# Appendix: Error penalty of a misplaced read reference

## Model and conventions

A model sense amplifier in an embedded NOR array compares a signal voltage $v$ with a reference. Voltages are referred to the amplifier input and measured from the midpoint between the two mean levels. An erased cell gives a Gaussian $v$ with mean $+d$, a programmed cell one with mean $-d$. Both have standard deviation $s$, and both states are equally likely. The amplifier reports "erased" when $v>x$, where $x$ is its fixed input offset.

The assumed level parameters are $s=$ 20 mV and $d=$ 100 mV. The offset is $x=$ 30 mV. The quantity sought is the penalty $\Delta P=P(x)-P(0)$, where $P$ is the error probability per bit read.

An erased cell is misread when $v<x$, a programmed cell when $v>x$. Averaging the two tail probabilities gives

$$P(x)=\frac14\left[\operatorname{erfc}\frac{d-x}{\sqrt2\,s}+\operatorname{erfc}\frac{d+x}{\sqrt2\,s}\right].\tag{1}$$

## Wrong attempt

**This attempt reaches a wrong answer.**

Exchanging $x$ and $-x$ leaves (1) unchanged, so its Taylor series about $x=0$ has no linear term. The second derivative at the midpoint is

$$P''(0)=\frac{d}{s^3\sqrt{2\pi}}\,e^{-d^2/(2s^2)}.\tag{2}$$

The offset is smaller than the half-spacing, $x<d$, so the terms beyond $x^2$ are dropped:

$$\Delta P=\frac{x^2}{2}P''(0)=\frac{x^2 d}{2s^3\sqrt{2\pi}}\,e^{-d^2/(2s^2)}.\tag{3}$$

With the stated values, (3) gives $\Delta P=$ 8.36 × 10⁻⁶. Adding $P(0)=$ 2.87 × 10⁻⁷ gives a total error probability of 8.65 × 10⁻⁶.

## The symptom

The next term of the same series gives the attempt away. Carried to fourth order, the expansion reads

$$\Delta P=\frac{x^2 d}{2s^3\sqrt{2\pi}}\,e^{-d^2/(2s^2)}\left[1+\frac{x^2(d^2-3s^2)}{12s^4}+\dots\right].\tag{4}$$

At the stated offset the second term in the bracket equals 4.12. The first term dropped is therefore larger than the term kept, and the truncation has no justification.

## The faulty line

The fault lies in the step from (2) to (3). Equation (2) is correct, and (3) is the correct leading term as $x\to0$. The condition used to apply it, $x<d$, is the wrong one: it compares the offset with the spacing, whereas the error probability changes on a scale set by the Gaussian tail.

That scale follows from the derivative of (1):

$$P'(x)=\frac{1}{2s\sqrt{2\pi}}\left[e^{-(d-x)^2/(2s^2)}-e^{-(d+x)^2/(2s^2)}\right].$$

Expanding the squares and taking out the common factor gives

$$P'(x)=\frac{e^{-d^2/(2s^2)}}{s\sqrt{2\pi}}\,e^{-x^2/(2s^2)}\sinh\frac{xd}{s^2}.\tag{5}$$

Equation (3) results from replacing the hyperbolic sine by its argument and the factor $e^{-x^2/(2s^2)}$ by 1. These replacements require

$$\frac{xd}{s^2}\ll1\quad\text{and}\quad\frac{x}{s}\ll1.$$

For $d\ge s$ the first condition implies the second, because $x/s=(xd/s^2)/(d/s)$. Here $xd/s^2=$ 7.50, so the first condition is violated. At this offset the slope (5) is 39.1 times the slope assumed by (3).

## Mended derivation

Integrating (5) from the midpoint to the actual offset keeps both factors:

$$\Delta P=\frac{e^{-d^2/(2s^2)}}{s\sqrt{2\pi}}\int_0^x e^{-t^2/(2s^2)}\sinh\frac{td}{s^2}\,dt.\tag{6}$$

By (1), this integral has the closed form

$$\Delta P=\frac14\left[\operatorname{erfc}\frac{d-x}{\sqrt2\,s}+\operatorname{erfc}\frac{d+x}{\sqrt2\,s}\right]-\frac12\operatorname{erfc}\frac{d}{\sqrt2\,s}.\tag{7}$$

No small-offset assumption enters (7). It rests on equal priors, equal Gaussian widths and a fixed offset. For $x>0$ and $d>0$ the integrand in (6) is positive for $t>0$, so any such offset raises the error probability. As $x\to0$, the integrand tends to $td/s^2$ and (6) reduces to (3).

## Size of the error

The table compares the two results for the model amplifier. The last row gives the expected number of misreads in 10⁶ bits, all read with the same offset.

| Quantity | Wrong, from (3) | Mended, from (7) |
|---|---:|---:|
| Penalty $\Delta P$ | 8.36 × 10⁻⁶ | 1.16 × 10⁻⁴ |
| Total error probability | 8.65 × 10⁻⁶ | 1.16 × 10⁻⁴ |
| Expected misreads | 8.65 | 116 |

The mended penalty is 13.9 times the wrong one. An error-correction budget based on (3) would therefore underestimate the raw misreads caused by the offset by this factor.

For the same $s$ and $d$, an offset of 4.84 mV makes (3) fall short of (7) by a fraction 0.1 of the mended penalty. There $xd/s^2=$ 1.21. At the stated offset of 30 mV the shortfall is a fraction 0.928 of the mended penalty.

The step from (2) to (3), which drops the terms beyond $x^2$, is illustrated by plotting the penalties (3) and (7) against the offset $x$ on logarithmic axes, with $s=$ 20 mV and $d=$ 100 mV held fixed. The two curves merge at small offsets and separate as $x$ grows, with (3) falling below (7). The vertical lines mark the offset at which the shortfall reaches a fraction 0.1 of the mended penalty, and the stated offset.

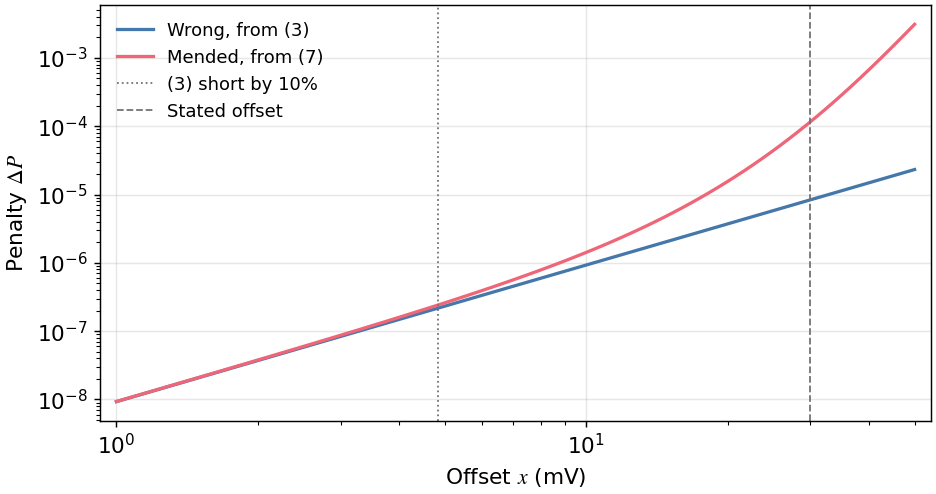

